# One more run

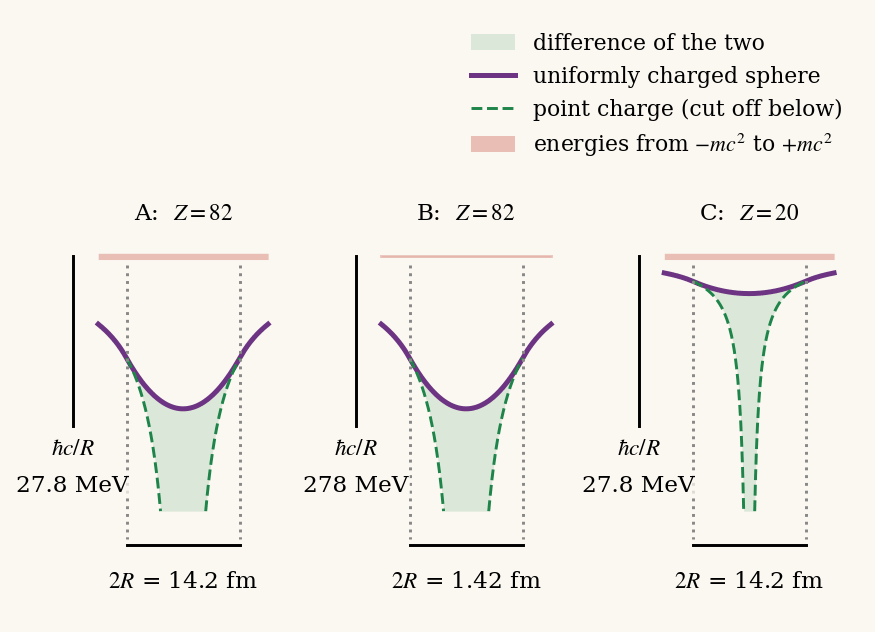

The panels show an electron's potential energy in three model nuclei, each a static sphere of charge $Ze$ and radius $R$. A resembles lead; B and C are imagined.

A real nucleus binds the 1s electron less tightly than a point charge would. For A, solving the Dirac equation puts the level 67.3 eV higher. First-order perturbation theory, which keeps the point-charge wavefunction, gives 87.5 eV. Two explanations are offered:

- **Size:** the error is proportional to $R$ divided by the orbit's radius.
- **Strength:** the altered potential reshapes the wavefunction inside the nucleus, however small the nucleus is.

You may repeat both calculations for either B or C. Which choice separates the explanations more widely, and what ratio (Dirac shift)/(first-order shift) does each predict?

## Solution

For A the ratio is $67.3/87.5 = 0.77$, a shortfall of 0.23.

**C separates them weakly.** The orbit's radius grows roughly as $1/Z$, so $R$/orbit falls fourfold: "size" predicts a shortfall near 0.06 and a ratio near 0.94. Against its black bar, the purple well is also a quarter as deep as in A. For "strength", the shortfall goes roughly as depth squared, because the potential alters the large Dirac component only through the small one, itself proportional to depth. That predicts about 0.99.

**B separates them widely.** $R$/orbit falls tenfold, so "size" predicts a shortfall near 0.02 and a ratio near 0.98.

For "strength", measure the wells against their bars. Inside the nucleus, with lengths in units of $R$, the Dirac equation contains energies only as multiples of $\hbar c/R$. The purple floor lies about 0.9 bar down in both A and B: roughly 25 MeV and 250 MeV. Only the red band changes, and it is already thin in A: $mc^2/(\hbar c/R) = 0.511/27.8 = 0.018$. The wavefunction is therefore reshaped almost equally, and the ratio should stay near 0.77.

**Run B:** the predictions differ by 0.21, against 0.05 for C. A result of 0.98 would favour size, 0.77 strength. Calculations at $Z=82$ support strength: as $R \to 0$, the ratio tends to 0.777, not 1.